ADDUCT CONCENTRATION FOR COMPARABLE ACID AND BASE FEEDS

Conventions. A is a Lewis acid, B a Lewis base, AB their 1:1 adduct. Square brackets are concentrations in mol/m³.
- a = [A] + [AB]: total acid
- b = [B] + [AB]: total base
- x = [AB]: adduct
- K = [AB]/([A][B]): association constant, in m³/mol

Premises: ideal gas, uniform temperature, association at equilibrium; a, b and K positive and finite. Unbound acid is monomeric, and A, B and AB are the only species that contain acid or base. The volume is fixed, except in Problem 6.

Abbreviations: s = a + b + 1/K and D = √(s² − 4ab), with the positive root.

PROBLEM 1. From balances to a quadratic

Eliminate the free concentrations and find the equation for x.

Solution. The two balances give

[A] = a − x, [B] = b − x.

Insert them in the definition of K:

K = x/[(a − x)(b − x)].

Clear the denominator and divide by K:

(a − x)(b − x) = x/K.

Expand the left side and collect powers of x:

x² − (a + b + 1/K)x + ab = 0,

x² − sx + ab = 0.

Neither feed has been treated as an excess. Both free concentrations carry their loss x.

PROBLEM 2. Which root?

Show that one root is physical, and write it down.

Solution. Free concentrations must be positive, so 0 < x < min(a, b). Define

f(x) = x² − sx + ab = (a − x)(b − x) − x/K.

Three values settle the matter:

f(0) = ab > 0,
f(a) = −a/K < 0,
f(b) = −b/K < 0.

The parabola opens upward and takes negative values, so it has two real roots and is negative between them. Both a and b therefore lie between the roots. The roots have sum s > 0 and product ab > 0, so both are positive. In order:

0 < lower root < min(a, b) ≤ max(a, b) < upper root.

The upper root would make both free concentrations negative. The lower root is the adduct concentration:

x = [s − √(s² − 4ab)]/2.

The radicand can be written as a sum of non-negative terms:

s² − 4ab = (a − b)² + 2(a + b)/K + 1/K².

It is positive for every allowed a, b and K. The formula is symmetric in a and b: exchanging the two totals leaves x unchanged.

PROBLEM 3. Weak association without cancellation

For small K, s is large and D is close to s, so the formula subtracts two nearly equal numbers. Remove the subtraction, and bound x.

Solution. Multiply numerator and denominator by s + D:

x = (s² − D²)/[2(s + D)] = 2ab/(s + D).

This form adds positive terms. Since 0 < D < s, the denominator lies between s and twice s, hence

ab/s < x < 2ab/s.

For a series, put z = ab/s². Then x = s[1 − √(1 − 4z)]/2. Because D² > 0, 4z < 1 and the binomial series converges:

x = s(z + z² + 2z³ + …) = (ab/s)(1 + z + 2z² + …).

The first term is the lower bound found above.

PROBLEM 4. Limits and the excess-base formula

(i) Find x for K → 0 and K → ∞.
(ii) Find how the free acid vanishes at strong association, for b > a and for b = a.
(iii) Find the error made by replacing b − x by b.

Solution.

(i) For K → 0, Ks → 1 and KD → 1. The form of Problem 3 gives

x/K = 2ab/(Ks + KD) → ab.

For K → ∞, s → a + b and D → |a − b|, so

x → (a + b − |a − b|)/2 = min(a, b).

The scarcer partner limits the adduct.

(ii) The free acid is y = a − x. For b > a, the equilibrium condition gives

Ky = x/(b − x) → a/(b − a).

The free acid falls as 1/K. For b = a the free base is also y, so y² = (a − y)/K and

y = √[a/K + (1/K²)/4] − (1/K)/2.

Multiply by √(K/a) and let K → ∞: the product tends to 1. At equal feeds the free acid falls as 1/√K, a slower decay than at b > a.

(iii) With [B] set equal to b, the equilibrium condition becomes linear:

xₑ = aKb/(1 + Kb).

The full condition can be arranged in the same shape, though x remains on the right:

x = aK(b − x)/[1 + K(b − x)].

Subtract, using u/(1 + u) − v/(1 + v) = (u − v)/[(1 + u)(1 + v)]:

xₑ − x = aKx/{(1 + Kb)[1 + K(b − x)]}.

The right side is positive, so the excess-base formula overestimates the adduct. For b > a, b − x > b − a, which bounds the relative error by known quantities:

(xₑ − x)/x < aK/{(1 + Kb)[1 + K(b − a)]}.

At fixed a and K this bound tends to zero as b → ∞.

PROBLEM 5. Response to the feeds and to K

Find the derivatives of x with respect to a, b and ln K.

Solution. Differentiate x² − sx + ab = 0 with respect to a, at fixed b and K. Since ∂s/∂a = 1,

(2x − s) ∂x/∂a − x + b = 0.

The lower root obeys s − 2x = D. Therefore

∂x/∂a = (b − x)/D.

By symmetry,

∂x/∂b = (a − x)/D.

For K, use ∂s/∂ln K = −1/K:

∂x/∂ln K = x/(KD).

All three derivatives are positive. For b > a, ∂x/∂a > ∂x/∂b: a small addition of the scarcer partner makes more adduct than an equal addition of the other.

PROBLEM 6. Association at constant pressure

A gas parcel associates at fixed temperature and total pressure. Its initial concentration is c = a + b + g, where g > 0 is inert carrier gas. Let X be the moles of adduct per initial volume, with a and b also referred to that volume. Find X.

Solution. Each adduct formed lowers the number of molecules by one. At fixed T and p the volume follows the number of moles:

V/V₀ = 1 − X/c.

Each actual concentration is the amount per initial volume divided by V/V₀. One such factor survives in K:

K(a − X)(b − X) = X(1 − X/c).

Set κ = 1/(Kc) and collect powers:

(1 + κ)X² − sX + ab = 0.

Call the left side F(X) and let m = min(a, b). Then F(0) = ab > 0, while F(m) = κm² − m/K = (m/K)(m/c − 1) < 0 because m < c. The lower root again lies between 0 and m, and the upper root lies above m:

X = {s − √[s² − 4(1 + κ)ab]}/[2(1 + κ)].

At the fixed-volume solution x, F(x) = κx² > 0 with x < m. Hence x < X: the contraction increases the amount of adduct. For κ → 0 the fixed-volume result returns.

PROBLEM 7. Feed pressures and temperature

Let p₁ and p₂ be the feed partial pressures of acid and base at temperature T, before association. Express the bound acid fraction θ = x/a through p₁, p₂ and the standard enthalpy ΔH° and entropy ΔS° of association. The standard pressure is p°. Take ΔH° and ΔS° as independent of temperature.

Solution. The dimensionless constant is

K° = exp[−(ΔH° − TΔS°)/(RT)].

It relates partial pressures divided by p°. With each partial pressure equal to its concentration times RT,

K° = [AB]p°/([A][B]RT), so K = K°RT/p°.

The feeds are a = p₁/(RT) and b = p₂/(RT). Define

u = Ka = K°p₁/p°, r = b/a = p₂/p₁.

Divide the adduct formula by a:

θ = [σ − √(σ² − 4r)]/2, σ = 1 + r + 1/u.

Two numbers fix the bound fraction: the strength u and the feed ratio r.

The inverse relation needs no square root. From u(1 − θ)(r − θ) = θ,

r = θ + θ/[u(1 − θ)].

The excess-base formula would give the second term alone. The first term is the base held in the adduct itself.

For the temperature response at fixed feed pressures, d ln u/dT = ΔH°/(RT²). Dividing the last derivative of Problem 5 by a gives ∂θ/∂ln u = θ/(uδ), with δ = √(σ² − 4r). Hence

dθ/dT = θΔH°/(uδRT²).

For exothermic association, ΔH° < 0, heating lowers θ.

PROBLEM 8. TMAl with dilute NH₃ at low V/III ratio

A model feed for AlN growth contains trimethylaluminium (TMAl, the acid) at p₁ = 10 Pa and NH₃ (the base) at p₂ = 20 Pa, in inert carrier gas. The total pressure is 5000 Pa and the gas temperature 420 K. Take p° = 100000 Pa. The assumed association parameters are ΔH° = −96 kJ/mol and ΔS° = −140 J/(mol K). The premises above hold; in particular, no methane elimination and no TMAl dimers are included.

(i) Find the adduct concentration and the bound fraction.
(ii) Compare with the excess-base and constant-pressure formulas.
(iii) Find the response to small changes of feed and temperature.
(iv) Find the V/III ratio that binds a fraction 0.95 of the TMAl at the same p₁ and T.

Solution.

(i) The V/III feed ratio is r = 2. The constants and feeds are

K° = 4.23 × 10⁴,
K = 1480 m³/mol,
a = 0.00286 mol/m³,
b = 0.00573 mol/m³.

Next,

s = 0.00927 mol/m³,
D = 0.00450 mol/m³.

The adduct concentration is

x = (s − D)/2 = 0.00238 mol/m³.

The bound TMAl fraction is θ = 0.832. The bound NH₃ fraction is x/b = 0.416, so the free NH₃ pressure at fixed volume falls from 20 Pa to 11.7 Pa.

(ii) The excess-base formula leaves the NH₃ pressure at its feed value and gives θₑ = 0.894. Its relative error in the adduct concentration is 0.0752.

At constant total pressure, κ = 4.73 × 10⁻⁴. Problem 6 gives an adduct amount per initial volume larger than x by the relative amount 2.5 × 10⁻⁴. In this model the depletion of NH₃ matters more than the contraction of the gas.

(iii) The feed responses are

∂x/∂a = 0.743,
∂x/∂b = 0.107.

These are the moles of adduct gained per mole of added TMAl or NH₃, for small additions at fixed volume and temperature. The temperature response at fixed feed pressures is

dθ/dT = −0.00818 per kelvin.

(iv) With u = 4.23, the inverse relation gives

r = 5.44.

The excess-base estimate is 4.49. It is too low by the target fraction, the NH₃ stored per mole of TMAl fed.

The bound TMAl fraction θ is plotted against the V/III feed ratio r from the full and the excess-base formulas, with T = 420 K and p₁ = 10 Pa held fixed. The excess-base curve lies above the full one, and the vertical gap is widest below r = 1, where NH₃ is the scarcer partner. At any height, the target fraction of 0.95 included, the horizontal distance between the curves is θ itself.

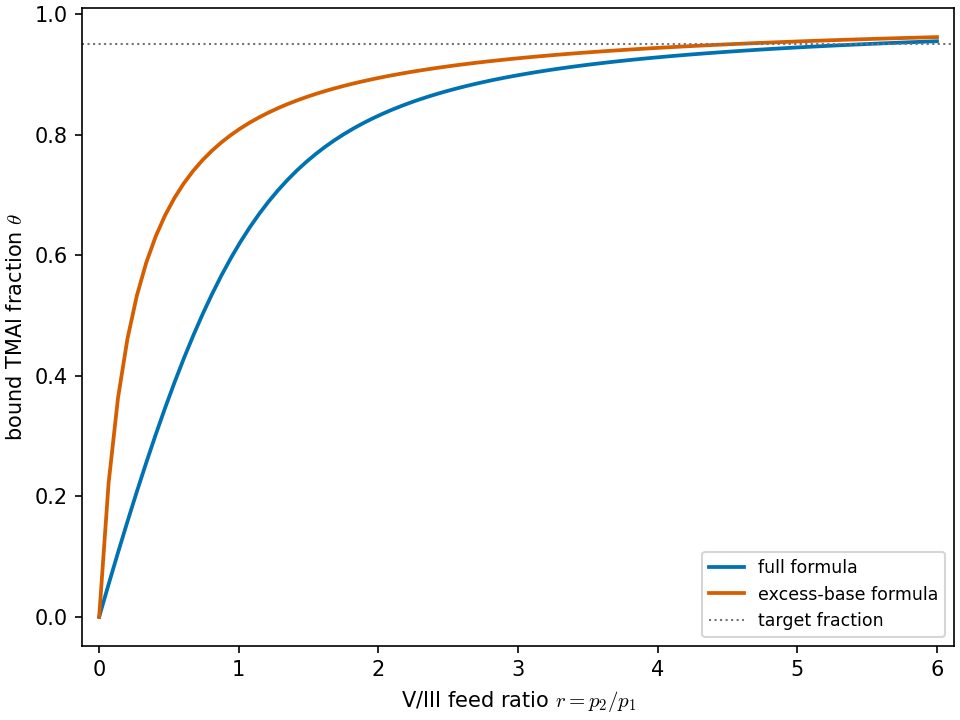

PROBLEM 9. Where half of the TMAl is bound

Keep p₁, p₂ and the assumed parameters of Problem 8. Tabulate θ against temperature, then find the temperature at which θ = 1/2.

Solution. At each temperature compute u, then σ, then θ. The excess-base value is θₑ = ru/(1 + ru).

T = 380 K: u = 76.4, θ = 0.987, θₑ = 0.993
T = 420 K: u = 4.23, θ = 0.832, θₑ = 0.894
T = 460 K: u = 0.387, θ = 0.385, θₑ = 0.437
T = 500 K: u = 0.0520, θ = 0.0904, θₑ = 0.0942

For half binding, the inverse relation with θ = 1/2 becomes

r = 1/2 + 1/u, so u = 1/(r − 1/2).

This requires r > 1/2, which the feed meets. Since u = K°p₁/p°,

K° = p°/(p₂ − p₁/2).

The denominator is the free NH₃ pressure when half of the TMAl is bound. Solve RT ln K° = −ΔH° + TΔS° for T:

T½ = ΔH°/{ΔS° − R ln[p°/(p₂ − p₁/2)]}.

For the model feed, T½ = 450.3 K. Replacing p₂ − p₁/2 by p₂ gives 455.4 K, which is too high by 5.1 K.

Since dθ/dT < 0, more than half of the TMAl is bound below T½ and less than half above it. The same adduct formula thus gives the bound fraction, the required V/III ratio and the half-binding temperature, with the NH₃ consumed by the adduct included throughout.